Dear colleague,

Your argon etcher goes from 13.56 to 27.12 MHz. With absorbed power, pressure and geometry held, what happens to the voltage and the ion flux? And what if you change the power instead, or hold the voltage rather than the power?

**The model**

Take two equal electrodes, a uniform density $n$ and a plasma bulk of fixed length $d$. The voltage amplitude $V$ falls across the sheaths alone, and the bulk carries no displacement current. The sheaths are free of electrons, with widths $s_0(1\mp\sin\omega t)$. Each drops $ens^2/(2\epsilon_0)$, so the difference of the two drops has amplitude

$$V=\frac{2ens_0^2}{\epsilon_0},$$

and the mean drop $\bar V$ across one sheath obeys $\bar V/V=3/8$.

The current density has amplitude $J=en\omega s_0$. With a constant electron collision frequency $\nu$, ohmic heating per unit electrode area is

$$S_e=\frac{m_e\nu d}{2e^2n}J^2=\frac{m_e\nu d\,\epsilon_0}{4e}\,\omega^2V .$$

Ionization and wall loss are both proportional to $n$, so their balance fixes the electron temperature at given pressure and geometry. The ion loss speed and the energy $E_T$ lost per electron–ion pair are then fixed too. The ion flux $\Gamma$ to each electrode is proportional to $n$, and $S_e=2\Gamma E_T$ gives

$$\Gamma=K\omega^2V,\qquad K=\frac{m_e\nu d\,\epsilon_0}{8eE_T}.$$

Ions respond to the mean sheath field. For $e\bar V\gg E_T$ we drop the electron share of the power, and the absorbed power per unit electrode area is

$$S=2\Gamma e\bar V=\frac{3}{4}\,e\Gamma V=\frac{3}{4}\,eK\omega^2V^2 .$$

**First by reasoning**

- **A. Double the frequency, hold the power.** At the old voltage the flux would quadruple, and the power with it. The voltage must therefore fall. Power goes as $V^2$, so halving $V$ suffices. The flux goes as $V$, so it keeps a factor of 2.
- **B. Double the power, hold the old frequency.** Flux follows voltage, and their product must double. Both rise by $\sqrt2$.
- **C. Double the frequency, hold the voltage.** Flux and power both quadruple, while the mean sheath voltage stays put.

**Then by calculation**

Solving the two relations at given power yields

$$V=\frac1\omega\sqrt{\frac{4S}{3eK}},\qquad \Gamma=\omega\sqrt{\frac{4KS}{3e}} .$$

Thus $V\propto1/\omega$ and $n\propto\Gamma\propto\omega$ at fixed $S$. For a reference state I assume $V=$ 1000 V and $\Gamma=$ 10¹⁵ cm⁻² s⁻¹. These two values set $K$ and $S$, and the model predicts:

| State | $V$ (V) | $\bar V$ (V) | $\Gamma$ (cm⁻² s⁻¹) | $S$ (W cm⁻²) |
|---|---:|---:|---:|---:|
| Reference | 1000 | 375 | 10¹⁵ | 0.120 |
| A | 500 | 188 | 2.00 × 10¹⁵ | 0.120 |
| B | 1410 | 530 | 1.41 × 10¹⁵ | 0.240 |
| C | 1000 | 375 | 4.00 × 10¹⁵ | 0.481 |

So the frequency change at fixed power trades ion energy for ion flux: half the sheath voltage, twice the ions. More power at the old frequency raises both, and the new frequency at the old voltage buys flux alone, at four times the power.

Each operating state is a crossing of a rising line of fixed frequency with a falling curve of fixed power, here in the plane of voltage amplitude and ion flux at your fixed pressure and geometry. From the reference state at 1000 V on the 13.56 MHz line, change A slides down in voltage along the reference-power curve to the 27.12 MHz line, and B climbs the old frequency line to the curve of doubled power. Change C goes straight up to the new frequency line, where it meets the curve of fourfold power.

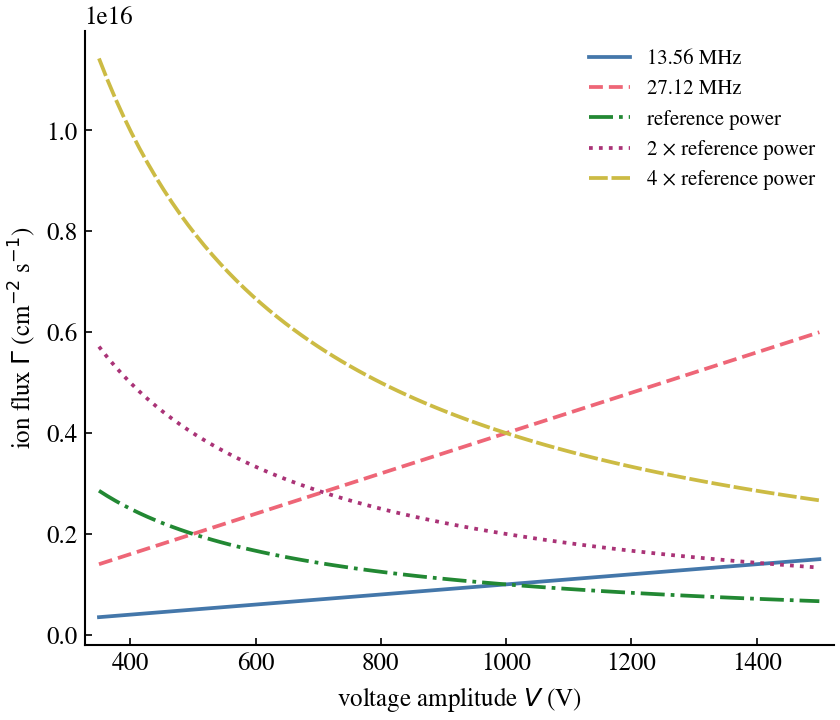

